Zero-skew merging point of two clock subtrees

Statement

Two RC subtrees, i = 1, 2, have total capacitances Cᵢ, and every sink of subtree i has the Elmore delay tᵢ from that subtree's input. A uniform wire of length l, with resistance r and capacitance c per unit length, joins the inputs. The clock enters at a tap that divides the wire into arms l₁ = xl and l₂ = (1 − x)l. The Elmore delays from the tap to all sinks are equal at

x₀ = [t₂ − t₁ + rl(C₂ + cl/2)] / [rl(cl + C₁ + C₂)].   (1)

This point lies on the wire if and only if

−rl(C₂ + cl/2) ≤ t₂ − t₁ ≤ rl(C₁ + cl/2).   (2)

The network is taken as linear, with all capacitances to ground and no inductance or leakage. For a sink with unit-step response v(t) and transfer function H(s), the Elmore delay is τ = ∫₀^∞ (1 − v) dt = −H′(0).

Four-node model

Keep two nodes per branch, with 0 < x < 1 and tᵢ > 0. Subtree i is a resistor Rᵢ = tᵢ/Cᵢ charging Cᵢ. Arm i is a resistor ρᵢ = rlᵢ with a capacitor γᵢ = clᵢ/2 at each end. An ideal source fixes the tap voltage V, so the capacitors at the tap drop out. The subtree input voltage uᵢ and sink voltage vᵢ obey

γᵢ duᵢ/dt = (V − uᵢ)/ρᵢ − (uᵢ − vᵢ)/Rᵢ,
Cᵢ dvᵢ/dt = (uᵢ − vᵢ)/Rᵢ.

Laplace transformation from rest gives uᵢ = (1 + stᵢ)vᵢ and V = uᵢ + sρᵢ(γᵢuᵢ + Cᵢvᵢ). Hence

Hᵢ(s) = 1/(1 + τᵢs + bᵢs²), with bᵢ = ρᵢγᵢtᵢ,
τᵢ = tᵢ + rlᵢ(Cᵢ + clᵢ/2).   (3)

Since τᵢ > tᵢ + ρᵢγᵢ ≥ 2√bᵢ, each branch has two distinct real time constants, T± = [τᵢ ± √(τᵢ² − 4bᵢ)]/2, and the step response

vᵢ(t) = 1 − [T₊ exp(−t/T₊) − T₋ exp(−t/T₋)]/(T₊ − T₋).

The integral of 1 − vᵢ is T₊ + T₋ = τᵢ. In the difference of the two delays the x² terms cancel:

τ₁ − τ₂ = rl(cl + C₁ + C₂)(x − x₀).

The skew therefore vanishes at (1), and 0 ≤ x₀ ≤ 1 gives (2).

Numbers

Take C₁ = C₂ = 100 fF, l = 1 mm and t₂ − t₁ = 5 ps. Assume the model parameters r = 100 Ω/mm, c = 200 fF/mm and t₁ = 10 ps. For equal loads,

x₀ = 1/2 + (t₂ − t₁)/[rl(cl + 2C₁)] = 0.625.

The tap moves 125 μm from the midpoint toward the slower subtree. Condition (2) admits mismatches up to 20 ps.

Where must the tap sit as subtree 2 becomes slower? The plot shows the delays (3) against x for t₂ − t₁ = 0, 5 ps and 20 ps, with t₁ = 10 ps and the wire and loads held fixed. The rising τ₁ meets the falling τ₂ at the midpoint without mismatch, at x₀ = 0.625 for the given mismatch, and at the end of the wire, x = 1, for the largest mismatch that (2) admits.

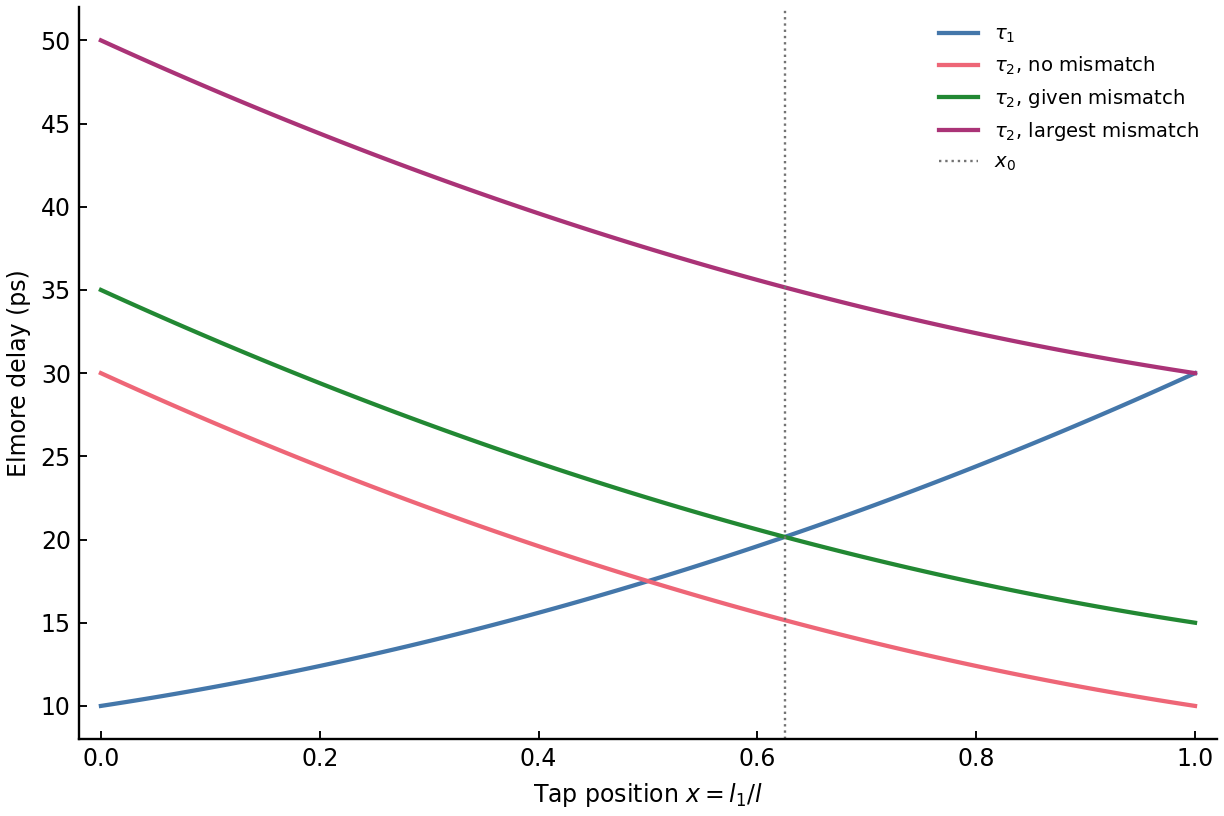

Quantity | Branch 1 | Branch 2
lᵢ (μm) | 625 | 375
τᵢ − tᵢ (ps) | 10.16 | 5.16
τᵢ (ps) | 20.16 | 20.16
T₊ (ps) | 17.98 | 19.05
T₋ (ps) | 2.17 | 1.11
Time at which vᵢ = 1/2 (ps) | 14.78 | 14.34

Because b₁ ≠ b₂, the waveforms differ although their Elmore delays match: in this model branch 1 reaches half height 0.43 ps after branch 2.

Comparison with the general network

An arbitrary RC subtree has input admittance Yᵢ = sCᵢ + O(s²) and transfer function hᵢ = 1 − stᵢ + O(s²) to each sink. On a distributed arm, with z measured from the subtree, the voltage obeys d²U/dz² = k²U, where k² = src, and dU/dz = rYᵢU at z = 0. Thus

1/Hᵢ = [cosh(klᵢ) + (rYᵢ/k) sinh(klᵢ)]/hᵢ = 1 + s[tᵢ + rlᵢCᵢ + rclᵢ²/2] + O(s²).

The coefficient of s is the delay (3). The four-node model therefore reproduces the Elmore delays of the general network exactly, which proves (1) and (2) for distributed wires and arbitrary RC subtrees.